# Appendix A. Detailed balance and the moment sum rules of the dynamic structure factor

## A.1 Premises and conventions

The sample consists of $N$ nuclei of equal mass $M$, with positions $\mathbf r_j$ and momenta $\mathbf p_j$. The derivation rests on four premises.

**P1 (forces).** The nuclei are treated as distinguishable particles with the Hamiltonian

$$H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2M}+U(\mathbf r_1,\dots,\mathbf r_N). \tag{A1}$$

The potential energy $U$ is a real function of the positions and contains neither momenta nor spins. This is what is meant by velocity-independent forces. It need not be harmonic or a sum of pair terms.

**P2 (boundaries).** The nuclei are either confined by $U$ or placed in a periodic box, so that $H$ has a complete discrete set of eigenstates $|n\rangle$ with energies $E_n$. In the box, the wave vector $\mathbf Q$ is one for which $e^{i\mathbf Q\cdot\mathbf r}$ has the periodicity of the box. Throughout, $\mathbf Q\neq0$, and the frequency moments that appear are taken to be finite.

**P3 (equilibrium).** The sample is in canonical equilibrium at temperature $T$. With $\beta=1/k_BT$, the populations and the thermal average of an operator $A$ are

$$P_n=\frac{e^{-\beta E_n}}{\sum_{n'}e^{-\beta E_{n'}}},\qquad \langle A\rangle=\sum_nP_n\langle n|A|n\rangle. \tag{A2}$$

**P4 (scattering).** A neutron of mass $m$ is scattered once, in the first Born approximation, by the Fermi pseudopotential $(2\pi\hbar^2/m)\sum_jb_j\,\delta(\mathbf r-\mathbf r_j)$. The scattering length $b_j$ acts on the spins of the neutron and of nucleus $j$. The spins are unpolarised and independent of one another and of the positions. The spin average of $b_j^\dagger b_l$ then has one value for $j\neq l$ and another for $j=l$, and is written $b_{\rm coh}^2+b_{\rm inc}^2\delta_{jl}$.

The neutron has wave vector $\mathbf k_i$ and energy $\varepsilon_i=\hbar^2k_i^2/2m$ before the collision, and $\mathbf k_f$ and $\varepsilon_f$ after it. We define

$$\mathbf Q=\mathbf k_i-\mathbf k_f,\qquad \hbar\omega=\varepsilon_i-\varepsilon_f. \tag{A3}$$

Thus $\hbar\mathbf Q$ and $\hbar\omega$ are the momentum and energy given to the sample, and $\omega>0$ means that the neutron loses energy. Integrals over $\omega$ are taken at fixed $\mathbf Q$ and run over the whole real axis unless limits are shown.

## A.2 The cross-section and the dynamic structure factor

Normalise the neutron plane waves in a volume $L^3$. The matrix element of the pseudopotential between them is $(2\pi\hbar^2/mL^3)\sum_jb_je^{i\mathbf Q\cdot\mathbf r_j}$. By Fermi's golden rule, the rate of the transition $n\to n'$ is $2\pi/\hbar$ times the squared modulus of the matrix element of this operator, times $\delta(E_{n'}-E_n-\hbar\omega)$.

The number of final neutron states in the solid angle $d\Omega$ and energy interval $d\varepsilon_f$ is $L^3mk_f\,d\Omega\,d\varepsilon_f/(8\pi^3\hbar^2)$, and the incident flux is $\hbar k_i/mL^3$. Multiplying the rate by the first and dividing by the second gives the prefactor

$$\frac{2\pi}{\hbar}\left(\frac{2\pi\hbar^2}{mL^3}\right)^2\frac{L^3mk_f}{8\pi^3\hbar^2}\,\frac{mL^3}{\hbar k_i}=\frac{k_f}{k_i}.$$

We now sum over final states and average over initial ones. Since $H$ contains no spins, the spin sums separate from the rest and give the average stated in P4. Introduce the Fourier component of the density and the transition frequencies,

$$\rho_{\mathbf Q}=\sum_je^{i\mathbf Q\cdot\mathbf r_j},\qquad \rho_{\mathbf Q}^\dagger=\rho_{-\mathbf Q},\qquad \omega_{n'n}=\frac{E_{n'}-E_n}{\hbar}.$$

The term $b_{\rm coh}^2$ multiplies all pairs $j,l$ and the term $b_{\rm inc}^2$ multiplies those with $j=l$, so that

$$\frac{d^2\sigma}{d\Omega\,d\varepsilon_f}=\frac{N}{\hbar}\frac{k_f}{k_i}\left[b_{\rm coh}^2S(\mathbf Q,\omega)+b_{\rm inc}^2S_s(\mathbf Q,\omega)\right], \tag{A4}$$

where the dynamic structure factor and its self part are

$$S(\mathbf Q,\omega)=\frac1N\sum_{n,n'}P_n\,|\langle n'|\rho_{\mathbf Q}|n\rangle|^2\,\delta(\omega-\omega_{n'n}), \tag{A5}$$

$$S_s(\mathbf Q,\omega)=\frac1N\sum_j\sum_{n,n'}P_n\,|\langle n'|e^{i\mathbf Q\cdot\mathbf r_j}|n\rangle|^2\,\delta(\omega-\omega_{n'n}). \tag{A6}$$

Both are real and non-negative and have the dimension of time. The factor $1/\hbar$ in (A4) comes from converting the delta function of energy into one of frequency.

With $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$ one has $\langle n|\rho_{\mathbf Q}^\dagger(t)|n'\rangle=e^{-i\omega_{n'n}t}\langle n'|\rho_{\mathbf Q}|n\rangle^*$. Inserting a complete set of states therefore shows that the intermediate scattering function is the Fourier transform of (A5):

$$F(\mathbf Q,t)\equiv\frac1N\langle\rho_{\mathbf Q}^\dagger(t)\,\rho_{\mathbf Q}(0)\rangle=\int S(\mathbf Q,\omega)\,e^{-i\omega t}\,d\omega. \tag{A7}$$

The frequency moments are defined by the first equality below, and the second follows by differentiating (A7):

$$\mu_k(\mathbf Q)\equiv\int\omega^kS(\mathbf Q,\omega)\,d\omega=i^k\left.\frac{\partial^kF}{\partial t^k}\right|_{t=0}. \tag{A8}$$

The moments of $S_s$ are written $\mu_k^s$.

## A.3 Detailed balance

Write (A5) for the arguments $-\mathbf Q$ and $-\omega$, and exchange the names of the summation indices $n$ and $n'$. Since $\omega_{nn'}=-\omega_{n'n}$ and the delta function is even,

$$S(-\mathbf Q,-\omega)=\frac1N\sum_{n,n'}P_{n'}\,|\langle n|\rho_{-\mathbf Q}|n'\rangle|^2\,\delta(\omega-\omega_{n'n}).$$

Because $\rho_{-\mathbf Q}$ is the adjoint of $\rho_{\mathbf Q}$, the matrix element is the complex conjugate of $\langle n'|\rho_{\mathbf Q}|n\rangle$ and has the same modulus. By (A2), $P_{n'}=P_ne^{-\beta\hbar\omega_{n'n}}$. The delta function allows $\omega_{n'n}$ to be replaced by $\omega$ in this exponential, which then leaves the sum. What remains is (A5), and so

$$\boxed{S(-\mathbf Q,-\omega)=e^{-\hbar\omega/k_BT}\,S(\mathbf Q,\omega).} \tag{A9}$$

This is the condition of detailed balance. A transition and its reverse have the same squared matrix element, and their weights differ by the populations of their starting states. The proof used the canonical populations but not the form (A1) of the Hamiltonian.

**Time reversal.** The form (A1) gives a further symmetry. In the position representation $H$ is a real differential operator, so the real and imaginary parts of an eigenfunction satisfy the same eigenvalue equation, and the eigenfunctions can be chosen real. This choice does not alter (A5), because $P_n$ is constant within a degenerate level and the sums run over whole levels. With real eigenfunctions,

$$\langle n'|\rho_{-\mathbf Q}|n\rangle=\langle n'|\rho_{\mathbf Q}|n\rangle^*,$$

and (A5) gives

$$S(-\mathbf Q,\omega)=S(\mathbf Q,\omega). \tag{A10}$$

No centre of inversion has been assumed. Combining (A9) and (A10) relates the two sides of a spectrum at one and the same $\mathbf Q$:

$$S(\mathbf Q,-\omega)=e^{-\beta\hbar\omega}S(\mathbf Q,\omega). \tag{A11}$$

Each step remains valid when $\rho_{\mathbf Q}$ is replaced by a single term $e^{i\mathbf Q\cdot\mathbf r_j}$. Hence $S_s$ also obeys (A9) to (A11).

**Form in time.** Multiply (A9) by $e^{-i\omega t}$ and integrate over $\omega$. On the left substitute $\omega\to-\omega$, and on the right combine the two exponentials. Then (A7) gives

$$F(-\mathbf Q,-t)=F(\mathbf Q,t-i\beta\hbar). \tag{A12}$$

**Form for the neutron.** Let $\Sigma_{i\to f}$ denote the cross-section (A4). The reverse process $\mathbf k_f\to\mathbf k_i$ has the transfers $-\mathbf Q$ and $-\omega$ and the prefactor $k_i/k_f$. Applying (A9) to both terms of (A4) yields

$$k_i^2e^{-\beta\varepsilon_i}\,\Sigma_{i\to f}=k_f^2e^{-\beta\varepsilon_f}\,\Sigma_{f\to i}. \tag{A13}$$

In a Maxwellian neutron gas the flux per unit energy and solid angle is the product of the speed, the density of states and the Boltzmann factor, and is proportional to $k^2e^{-\beta\varepsilon}$. Equation (A13) therefore states that, for neutrons at the temperature of the sample, each scattering process occurs at the same rate as its reverse.

## A.4 The zeroth moment

Integrating (A5) over $\omega$ removes the delta function. The completeness relation $\sum_{n'}|n'\rangle\langle n'|=1$ then performs the sum over final states:

$$\boxed{\int S(\mathbf Q,\omega)\,d\omega=\frac1N\langle\rho_{\mathbf Q}^\dagger\rho_{\mathbf Q}\rangle\equiv S(\mathbf Q).} \tag{A14}$$

The static structure factor $S(\mathbf Q)$ equals $F(\mathbf Q,0)$ and is thus a correlation of positions at equal times. These positions commute, so separating the terms with $j=l$ gives

$$S(\mathbf Q)=1+\frac1N\sum_{j\neq l}\left\langle e^{i\mathbf Q\cdot(\mathbf r_j-\mathbf r_l)}\right\rangle.$$

For a homogeneous fluid in a periodic box of volume $V$, define the pair distribution function by $(N/V)\,g(\mathbf r)=N^{-1}\sum_{j\neq l}\langle\delta(\mathbf r-\mathbf r_j+\mathbf r_l)\rangle$. The integral of $e^{i\mathbf Q\cdot\mathbf r}$ over the box vanishes by P2, so unity may be subtracted from $g$:

$$S(\mathbf Q)=1+\frac NV\int_V\left[g(\mathbf r)-1\right]e^{i\mathbf Q\cdot\mathbf r}\,d^3r. \tag{A15}$$

For the self part the same completeness argument gives $\mu_0^s=1$, because $e^{i\mathbf Q\cdot\mathbf r_j}$ is unitary.

## A.5 The first moment

**Reduction to a double commutator.** Between eigenstates, $\langle n'|[H,\rho_{\mathbf Q}]|n\rangle=\hbar\omega_{n'n}\langle n'|\rho_{\mathbf Q}|n\rangle$. Inserting a complete set of states into each of the two possible products with $\rho_{\mathbf Q}^\dagger$ gives

$$\langle\rho_{\mathbf Q}^\dagger[H,\rho_{\mathbf Q}]\rangle=\sum_{n,n'}P_n\,\hbar\omega_{n'n}|\langle n'|\rho_{\mathbf Q}|n\rangle|^2=N\hbar\,\mu_1(\mathbf Q),$$

$$\langle[H,\rho_{\mathbf Q}]\rho_{\mathbf Q}^\dagger\rangle=-\sum_{n,n'}P_n\,\hbar\omega_{n'n}|\langle n'|\rho_{-\mathbf Q}|n\rangle|^2=-N\hbar\,\mu_1(-\mathbf Q).$$

By (A10), $\mu_1(-\mathbf Q)=\mu_1(\mathbf Q)$. Subtracting the second line from the first therefore leaves

$$2N\hbar\,\mu_1(\mathbf Q)=\left\langle\left[\rho_{\mathbf Q}^\dagger,[H,\rho_{\mathbf Q}]\right]\right\rangle. \tag{A16}$$

**The inner commutator.** By P1, both $U$ and $\rho_{\mathbf Q}$ are functions of the positions, so $[U,\rho_{\mathbf Q}]=0$. The forces drop out of the calculation at this step. For the kinetic energy, $\mathbf p_j=-i\hbar\nabla_j$ gives the shift rule

$$\mathbf p_j\,e^{i\mathbf Q\cdot\mathbf r_j}=e^{i\mathbf Q\cdot\mathbf r_j}(\mathbf p_j+\hbar\mathbf Q). \tag{A17}$$

Applying it twice, and noting that operators of different nuclei commute, we obtain

$$[H,\rho_{\mathbf Q}]=\sum_je^{i\mathbf Q\cdot\mathbf r_j}\,\frac{(\mathbf p_j+\hbar\mathbf Q)^2-\mathbf p_j^2}{2M}=\sum_je^{i\mathbf Q\cdot\mathbf r_j}\left(\frac{\hbar\,\mathbf Q\cdot\mathbf p_j}{M}+E_R\right), \tag{A18}$$

where

$$E_R=\hbar\omega_R=\frac{\hbar^2Q^2}{2M}$$

is the recoil energy, the kinetic energy of a free nucleus, initially at rest, that has received the momentum $\hbar\mathbf Q$.

**The outer commutator.** The term $j$ of (A18) commutes with each term of $\rho_{\mathbf Q}^\dagger$ that belongs to another nucleus. For the remaining term, (A17) with $\mathbf Q$ reversed gives $e^{i\mathbf Q\cdot\mathbf r_j}\mathbf p_je^{-i\mathbf Q\cdot\mathbf r_j}=\mathbf p_j-\hbar\mathbf Q$. Hence

$$\left[\rho_{\mathbf Q}^\dagger,[H,\rho_{\mathbf Q}]\right]=\sum_j\left[\frac{\hbar\,\mathbf Q\cdot\mathbf p_j}{M}-\frac{\hbar\,\mathbf Q\cdot(\mathbf p_j-\hbar\mathbf Q)}{M}\right]=N\frac{\hbar^2Q^2}{M}. \tag{A19}$$

This is a multiple of the unit operator, so its average is the same in every state. Substitution in (A16) gives the first-moment rule, or $f$-sum rule:

$$\boxed{\int\hbar\omega\,S(\mathbf Q,\omega)\,d\omega=\frac{\hbar^2Q^2}{2M}.} \tag{A20}$$

The right-hand side depends on neither $U$ nor $T$. Repeating the argument for a single term $e^{i\mathbf Q\cdot\mathbf r_j}$ gives $\hbar\mu_1^s=E_R$ as well, so the interference part $S-S_s$ has zero first moment. Dividing by the zeroth moments shows that the mean energy transfer at fixed $\mathbf Q$ is $E_R$ for $S_s$ and $E_R/S(\mathbf Q)$ for $S$.

## A.6 The classical second moment

In this section and the next, the positions and momenta obey Hamilton's equations for (A1), and averages are taken with the phase-space weight $e^{-\beta H}$. The function $F^{\rm cl}$ is defined by (A7) with the adjoint replaced by the complex conjugate. Its spectrum $S^{\rm cl}(\mathbf Q,\omega)$ is non-negative by the Wiener–Khinchin theorem, and has the area $F^{\rm cl}(\mathbf Q,0)=S(\mathbf Q)$, now evaluated with the classical weight.

Reversing all momenta leaves the weight unchanged and makes each trajectory run backwards. Hence $F^{\rm cl}$ is even in $t$, the spectrum is even in $\omega$, and its odd moments vanish. This agrees with (A11) and (A20) as $\hbar\to0$ at fixed $\mathbf Q$ and $\omega$, since then $e^{-\beta\hbar\omega}\to1$ and $\omega_R\to0$.

The equilibrium ensemble is stationary, so

$$F^{\rm cl}(\mathbf Q,t-t')=\frac1N\langle\rho_{\mathbf Q}^*(t)\,\rho_{\mathbf Q}(t')\rangle.$$

Differentiate once with respect to $t$ and once with respect to $t'$, and set $t=t'$. The left side becomes minus the second derivative of $F^{\rm cl}$ at zero time, which is the second moment by (A8). With the velocities $\mathbf v_j=\mathbf p_j/M$ one has $\dot\rho_{\mathbf Q}=i\sum_j(\mathbf Q\cdot\mathbf v_j)e^{i\mathbf Q\cdot\mathbf r_j}$, and therefore

$$\mu_2^{\rm cl}=\frac1N\langle|\dot\rho_{\mathbf Q}|^2\rangle=\frac1N\sum_{j,l}\left\langle(\mathbf Q\cdot\mathbf v_j)(\mathbf Q\cdot\mathbf v_l)\,e^{i\mathbf Q\cdot(\mathbf r_j-\mathbf r_l)}\right\rangle. \tag{A21}$$

Because $U$ contains no momenta, $e^{-\beta H}$ factorises into a function of the positions and one Maxwell distribution for each velocity component. The components are thus independent of the positions and of one another. Each has zero mean and the mean square

$$v_T^2=\frac{\int v^2e^{-\beta Mv^2/2}\,dv}{\int e^{-\beta Mv^2/2}\,dv}=\frac{k_BT}{M}.$$

It follows that $\langle(\mathbf Q\cdot\mathbf v_j)(\mathbf Q\cdot\mathbf v_l)\rangle=Q^2v_T^2\,\delta_{jl}$. The terms of (A21) with $j\neq l$ vanish, and in the $N$ remaining terms the phase factor is unity:

$$\mu_2^{\rm cl}=\mu_2^{s,\rm cl}=\frac{k_BT\,Q^2}{M}. \tag{A22}$$

Division by the zeroth moment gives the normalised second moment,

$$\boxed{\Delta^2(\mathbf Q)\equiv\frac{\int\omega^2S^{\rm cl}(\mathbf Q,\omega)\,d\omega}{\int S^{\rm cl}(\mathbf Q,\omega)\,d\omega}=\frac{k_BT\,Q^2}{M\,S(\mathbf Q)}.} \tag{A23}$$

## A.7 De Gennes narrowing

Since the classical spectrum has zero mean, $\Delta$ is its root-mean-square width. The corresponding width of the self part is $Qv_T$, and the ratio of the two is $S(\mathbf Q)^{-1/2}$. The coherent spectrum is therefore narrower than the incoherent one wherever $S(\mathbf Q)>1$. This is de Gennes narrowing. Its origin is visible in (A14) and (A22): the mean square amplitude of a density wave is $NS(\mathbf Q)$, while its mean square rate of change, $NQ^2v_T^2$, does not depend on the structure.

For an isotropic liquid, $S(Q)$ depends on the magnitude of $\mathbf Q$ alone. Treating $Q$ as continuous, the logarithmic derivative of (A23) is

$$\frac{d\ln\Delta}{d\ln Q}=1-\frac12\frac{d\ln S}{d\ln Q}. \tag{A24}$$

The width falls with increasing $Q$ wherever $S(Q)$ rises faster than $Q^2$. The ratio $\Delta/Q$ has its minima at the maxima of $S(Q)$, whereas a minimum of $\Delta$ itself lies on a rising flank of $S(Q)$, where $d\ln S/d\ln Q=2$.

Two consequences hold for any line shape, because $S^{\rm cl}(\mathbf Q,\omega)/S(\mathbf Q)$ is a probability density. First, by Chebyshev's inequality, the fraction of the weight at $|\omega|\ge\lambda\Delta$ is at most $1/\lambda^2$ for any $\lambda>0$. Second, the spectrum is even and $\cos\omega t\ge1-\omega^2t^2/2$, so (A7) gives

$$\frac{F^{\rm cl}(\mathbf Q,t)}{S(\mathbf Q)}\ge1-\frac{\Delta^2t^2}{2}. \tag{A25}$$

The density correlation thus cannot fall to half its initial value before the time $1/\Delta=\sqrt{S(\mathbf Q)}/Qv_T$.

## A.8 Quantum bounds on the second moment

Detailed balance and the first-moment rule together connect (A22) with the quantum spectrum. Use (A11) to fold the negative frequencies onto the positive ones. For $k\ge1$ a line at $\omega=0$ contributes nothing, and with $x=\beta\hbar\omega/2$,

$$\mu_k=\int_0^\infty\omega^k\left[1+(-1)^ke^{-2x}\right]S(\mathbf Q,\omega)\,d\omega. \tag{A26}$$

Define the non-negative weight $w(\omega)=\omega(1-e^{-2x})S(\mathbf Q,\omega)$ for $\omega>0$. By (A26) its integral is $\mu_1=\omega_R$, and the integral of $\omega^2w$ is $\mu_3$. Since $1+e^{-2x}=(1-e^{-2x})\coth x$ and $\omega=2x/\beta\hbar$,

$$\mu_2=\frac{2}{\beta\hbar}\int_0^\infty w(\omega)\,x\coth x\,d\omega. \tag{A27}$$

In the partial-fraction expansion

$$x\coth x=1+\sum_{k=1}^\infty\frac{2x^2}{x^2+\pi^2k^2},$$

each term of the sum lies between zero and $2x^2/\pi^2k^2$. These upper values add up to $x^2/3$, so $1\le x\coth x\le1+x^2/3$. Insert both bounds in (A27) and use $2\omega_R/\beta\hbar=k_BTQ^2/M$:

$$\frac{k_BT\,Q^2}{M}\le\mu_2\le\frac{k_BT\,Q^2}{M}\left[1+\frac{(\beta\hbar)^2}{12}\frac{\mu_3}{\mu_1}\right]. \tag{A28}$$

The classical value is thus a lower bound on the quantum second moment. The relative excess is at most the second term in the bracket, so a sufficient condition for using (A22) for the coherent moment $\mu_2$ at a given $\mathbf Q$ is $\hbar\sqrt{\mu_3/\mu_1}\ll k_BT$ at that $\mathbf Q$.

## A.9 Explicit spectra

**Free nuclei.** For $U=0$ the eigenstates can be taken as products of plane waves. The operator $e^{i\mathbf Q\cdot\mathbf r_j}$ adds $\hbar\mathbf Q$ to the momentum of nucleus $j$. Different nuclei lead to different final states, so there is no interference and $S=S_s$. The frequency of the transition is $\omega_R+\mathbf Q\cdot\mathbf p_j/M$. In the limit of a large box, $\mathbf Q\cdot\mathbf p_j/M$ has a Gaussian distribution of variance $Q^2v_T^2$, and

$$S(\mathbf Q,\omega)=\frac{1}{\sqrt{2\pi}\,Qv_T}\exp\left[-\frac{(\omega-\omega_R)^2}{2Q^2v_T^2}\right]. \tag{A29}$$

The area is unity and the mean frequency is $\omega_R$. The ratio of the values at $-\omega$ and $\omega$ is $\exp(-2\omega\omega_R/Q^2v_T^2)=e^{-\beta\hbar\omega}$, as (A11) requires.

**A harmonically bound nucleus.** Take $N=1$ and $U=M\omega_0^2r^2/2$. The displacement $u$ along $\mathbf Q$ is linear in the ladder operators, and with $\bar n=1/(e^{\beta\hbar\omega_0}-1)$ its correlation function is

$$\langle u(t)u(0)\rangle=\frac{\hbar}{2M\omega_0}\left[(\bar n+1)e^{-i\omega_0t}+\bar n\,e^{i\omega_0t}\right].$$

For operators $A$ and $B$ linear in the ladder operators of an oscillator in thermal equilibrium, Bloch's identity states that $\langle e^Ae^B\rangle=\exp\langle A^2/2+B^2/2+AB\rangle$. Setting $A=-iQu(t)$ and $B=iQu(0)$ gives

$$\ln F=\frac{\omega_R}{\omega_0}\left[(\bar n+1)(e^{-i\omega_0t}-1)+\bar n\,(e^{i\omega_0t}-1)\right]. \tag{A30}$$

Since $(\bar n+1)e^{-\beta\hbar\omega_0}=\bar n$, replacing $t$ by $t-i\beta\hbar$ has the same effect as reversing $t$, which confirms (A12). Differentiation according to (A8) gives

$$\mu_0=1,\qquad\mu_1=\omega_R,\qquad\mu_2=\omega_R^2+\omega_R\,\omega_0\coth\frac{\beta\hbar\omega_0}{2}. \tag{A31}$$

The binding frequency is absent from the first moment, in agreement with (A20). It appears in the quantum second moment and disappears again as $\hbar\to0$, where $\mu_2\to k_BTQ^2/M$.

**A Gaussian line with given structure factor.** Suppose, as a model, that the coherent spectrum at a given $\mathbf Q$ is a single Gaussian of centre $\bar\omega$ and variance $s^2$. The rule (A14) fixes its area:

$$S_G(\mathbf Q,\omega)=\frac{S(\mathbf Q)}{\sqrt{2\pi}\,s}\exp\left[-\frac{(\omega-\bar\omega)^2}{2s^2}\right]. \tag{A32}$$

The rule (A20) fixes its centre. The ratio of its values at $-\omega$ and $\omega$ is $\exp(-2\omega\bar\omega/s^2)$, so (A11) fixes its variance:

$$\bar\omega=\frac{\omega_R}{S(\mathbf Q)},\qquad s^2=\frac{2\bar\omega}{\beta\hbar}=\frac{k_BT\,Q^2}{M\,S(\mathbf Q)}. \tag{A33}$$

For this line shape the three quantum relations thus give a variance of the same form as (A23), and we write $s=\Delta$. The normalised second moment about $\omega=0$ is

$$\frac{\mu_2}{\mu_0}=\Delta^2+\bar\omega^2=\Delta^2(1+\eta),\qquad\eta=\frac{E_R}{2k_BT\,S(\mathbf Q)}. \tag{A34}$$

The same Gaussian has $\mu_3/\mu_1=\bar\omega^2+3\Delta^2$. The bracket in (A28) is then $1+\eta+\eta^2/3$, so (A34) lies between the two bounds. Integrating (A32) over positive frequencies gives the fraction of the weight for which the neutron loses energy:

$$f_+=\frac12\left[1+\operatorname{erf}\left(\frac{\bar\omega}{\sqrt2\,\Delta}\right)\right]. \tag{A35}$$

## A.10 Numerical illustration: liquid aluminium at 1000 K

Take $M$ = 26.98 amu and $T$ = 1000 K. The thermal energy is $k_BT$ = 86.2 meV and the thermal velocity is $v_T$ = 555 m/s. For an energy transfer of 10 meV, (A11) makes $S(\mathbf Q,-\omega)/S(\mathbf Q,\omega)$ equal to 0.890, at every $\mathbf Q$ and for any potential allowed by P1.

The coherent widths require $S(Q)$. We use a model liquid with the assumed values 0.3, 2.5 and 0.6 at $Q$ = 2.0, 2.7 and 4.0 Å$^{-1}$. They represent a point below the main peak, the peak itself and the trough beyond it. In the table, $E_R$ and $\hbar Qv_T$ follow from $M$, $T$ and $Q$. The entries below them depend on the assumed $S(Q)$ and are results of the model, and the last also assumes the Gaussian shape (A32).

| Quantity | Below the peak | At the peak | In the trough |
|---|---|---|---|
| $Q$ (Å$^{-1}$) | 2.0 | 2.7 | 4.0 |
| $S(Q)$, assumed | 0.3 | 2.5 | 0.6 |
| Recoil energy $E_R$ (meV) | 0.310 | 0.565 | 1.24 |
| Classical incoherent width $\hbar Qv_T$ (meV) | 7.31 | 9.87 | 14.6 |
| Mean coherent transfer $E_R/S(Q)$ (meV) | 1.03 | 0.226 | 2.07 |
| Coherent width $\hbar\Delta$ (meV) | 13.3 | 6.24 | 18.9 |
| Time $1/\Delta$ (fs) | 49.3 | 105 | 34.9 |
| Quantum excess $\eta$ (per cent) | 0.599 | 0.131 | 1.20 |

At all three wave numbers the Gaussian model has a second moment within 2 per cent of the classical value (A22). At the peak it places a fraction $f_+$ = 0.514 of its weight on the side of neutron energy loss. This asymmetry, imposed by detailed balance, supplies the whole first moment of 0.565 meV.

The incoherent width grows in proportion to $Q$, by a factor of 1.35 between the first two columns. Over the same interval the coherent width of the model falls to 0.468 of its value, and it rises again in the trough. At the peak it is 0.632 times the incoherent width. Whatever the shape of the classical line at the peak, at least three quarters of its weight lies within 12.5 meV of zero energy transfer, and the density correlation keeps at least half its initial value for 105 fs.

How does the coherent line change as $Q$ passes through the peak of $S(Q)$? The figure shows the model Gaussians (A32) at 1000 K for the three columns of the table, each normalised to unit area in $\hbar\omega$, together with the free-nucleus line (A29) at $Q$ = 2.7 Å$^{-1}$, which has the incoherent width $\hbar Qv_T$ = 9.87 meV. The coherent width shrinks from 13.3 meV below the peak to 6.24 meV at the peak, where the line is narrower than that of free nuclei, and grows to 18.9 meV in the trough.

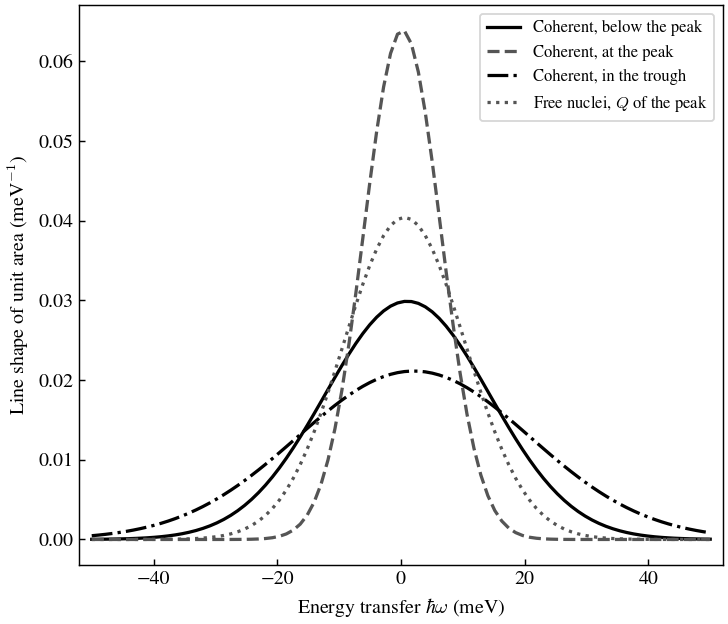

